# Dielectric erosion in a tungsten plug array: the constant-load assumption

## Question

A tungsten plug array in a memory periphery has just been cleared. It is flat and level with a wide dielectric field around it. Polishing continues for a time $t$. The usual result for the dielectric loss in the array is

$$E_0(t)=R_{ss}t-(R_{ss}-R_o)\,\tau\left(1-e^{-t/\tau}\right),$$

with $R_o$ the blanket dielectric rate, $R_{ss}$ the steady array rate and $\tau$ the dishing relaxation time.

(a) Derive the result and mark where it assumes that the array keeps the nominal pressure. (b) Drop that assumption and derive the first correction. (c) Evaluate the correction for a model array.

**Conventions.** $E$ is the dielectric thickness lost since clearing. Dishing $D$ is positive when tungsten lies below the adjacent dielectric. The plugs fill an area fraction $\phi$, with $0<\phi<1$. Blanket rates at nominal pressure $P$ are $R_m$ for tungsten and $R_o$ for dielectric, with $R_m>R_o$.

**Premises.** Removal follows Preston's law: each rate is proportional to local pressure. The pad responds linearly, so the dielectric pressure exceeds the tungsten pressure by $PD/d$, with $d$ a constant length. The field stays at pressure $P$.

## Solution

### (a) The result and its assumption [6 marks]

Let $p_m$ and $p_o$ be the tungsten and dielectric pressures in units of $P$. The pad law and the load balance are

$$p_o-p_m=\frac{D}{d},\qquad \phi p_m+(1-\phi)p_o=1 .$$

**The assumption is the 1 on the right of the load balance:** the array's mean pressure stays nominal however far the array sinks below the field. Solving,

$$p_m=1-(1-\phi)\frac{D}{d},\qquad p_o=1+\phi\frac{D}{d}.$$

Since $\dot D=R_mp_m-R_op_o$,

$$\dot D=(R_m-R_o)-\frac{D}{\tau},\qquad \tau=\frac{d}{S},\qquad S=(1-\phi)R_m+\phi R_o .$$

With $D(0)=0$ this gives $D_0=D_{ss}(1-e^{-t/\tau})$, where $D_{ss}=(R_m-R_o)\tau$. The dielectric rate is then

$$\dot E_0=R_op_o=R_{ss}-\Delta\,e^{-t/\tau},\qquad R_{ss}=\frac{R_oR_m}{S},\qquad \Delta=R_{ss}-R_o .$$

Integration from $E_0(0)=0$ gives the stated result.

### (b) The first correction [10 marks]

The field loses $R_ot$. The area-averaged recess of the array below the field is therefore

$$Y=E-R_ot+\phi D .$$

Let the pad unload the array linearly, so that the load balance becomes

$$\phi p_m+(1-\phi)p_o=1-\frac{Y}{h}.$$

Here $h$ is the recess at which the array would carry no load, and $h\to\infty$ restores part (a). The pad law is unchanged, so both pressures fall by $Y/h$ at given $D$:

$$\dot D=(R_m-R_o)\left(1-\frac{Y}{h}\right)-\frac{D}{\tau},\qquad
\dot E=R_o\left(1-\frac{Y}{h}+\phi\frac{D}{d}\right).$$

Write $D=D_0+D_1$ and $E=E_0+E_1$, with the second terms of first order in $1/h$. The recess that drives them is the zeroth-order one,

$$Y_0(t)=\Delta\,t+B\left(1-e^{-t/\tau}\right),\qquad B=\phi D_{ss}-\Delta\tau=\frac{\phi(1-\phi)D_{ss}^2}{d}.$$

The first-order dishing equation, $\dot D_1+D_1/\tau=-(R_m-R_o)Y_0/h$, has the solution

$$D_1(t)=-\frac{R_m-R_o}{h}\int_0^t e^{-(t-s)/\tau}\,Y_0(s)\,ds .$$

Insert this in $\dot E_1=-R_oY_0/h+\phi R_oD_1/d$ and integrate, exchanging the order of the double integral. Because $\phi R_o(R_m-R_o)\tau/d=\Delta$,

$$E_1(t)=-\frac1h\int_0^t Y_0(s)\left[R_{ss}-\Delta\,e^{-(t-s)/\tau}\right]ds .$$

The bracket is the original erosion rate $\dot E_0$ taken at time $t-s$. With $g=1-e^{-t/\tau}$ the integral is

$$\boxed{\begin{aligned}E_1=-\frac1h\Big\{&R_{ss}\Big[\tfrac12\Delta t^2+B(t-\tau g)\Big]\\&-\Delta\Big[\Delta\tau(t-\tau g)+B\big(\tau g-t\,e^{-t/\tau}\big)\Big]\Big\}\end{aligned}}$$

**Sign.** For $t>0$, $Y_0$ is positive. The bracket in the integral is at least $R_{ss}-\Delta=R_o>0$. Hence $E_1<0$: unloading reduces erosion.

**Consequence for the steady rate.** At finite $h$, setting $\dot D=0$ and $\dot E=R_o$ gives

$$D_\infty=d\left(1-\frac{R_o}{R_m}\right),\qquad Y_\infty=\phi h\left(1-\frac{R_o}{R_m}\right).$$

The linear equations for $D$ and $E-R_ot$ have a coefficient matrix with negative trace and determinant $R_oR_m/(hd)>0$, so their solution tends to this state. Its dielectric rate is $R_o$, not $R_{ss}$.

### (c) Size in the model array [4 marks]

The polish after clearing lasts 60 s. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| plug area fraction $\phi$ | 0.2 |
| tungsten blanket rate $R_m$ | 3 nm/s |
| dielectric blanket rate $R_o$ | 0.3 nm/s |
| pad length for dishing $d$ | 20 nm |
| unloading recess $h$ | 200 nm |

They give:

| Derived quantity | Value |
|---|---|
| $\tau$ | 8.13 s |
| $D_{ss}$ | 22.0 nm |
| $R_{ss}$ | 0.366 nm/s |
| $Y_0(t)$ | 7.80 nm |
| $E_0(t)$ | 21.4 nm |
| $E_1(t)$ | −0.563 nm |
| $E_0+E_1$ | 20.9 nm |

The correction removes 2.63 % of the total dielectric loss. Measured against the array's excess loss over the field, $E_0-R_ot=$ 3.42 nm, it removes 16.5 %. The same change weighs more in the step between array and field because the common loss $R_ot$ cancels there.

**Check on the expansion.** Solving the two linear equations of part (b) without expanding in $1/h$ gives $E=$ 20.9 nm. The difference from $E_0+E_1$ is less than a tenth of $|E_1|$, so the first-order term accounts for most of the effect in this model.

The check on the expansion is extended to other polishing times by plotting the excess loss $E-R_ot$ against $t$, with $\phi=$ 0.2, $R_m=$ 3 nm/s, $R_o=$ 0.3 nm/s, $d=$ 20 nm and $h=$ 200 nm held fixed. The constant-load result lies above the unexpanded solution, and the gap widens with time. The first-order result stays close to the unexpanded solution at the marked time of 60 s but falls visibly below it in longer polishes.

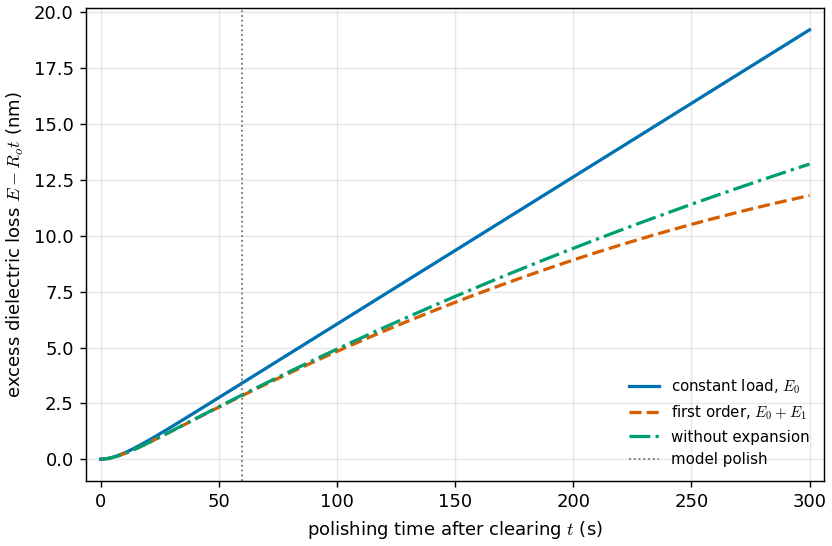

**Answer.** Constant array load enters through the load balance. To first order in $1/h$, dropping it changes the dielectric loss by −0.563 nm after 60 s in the model array.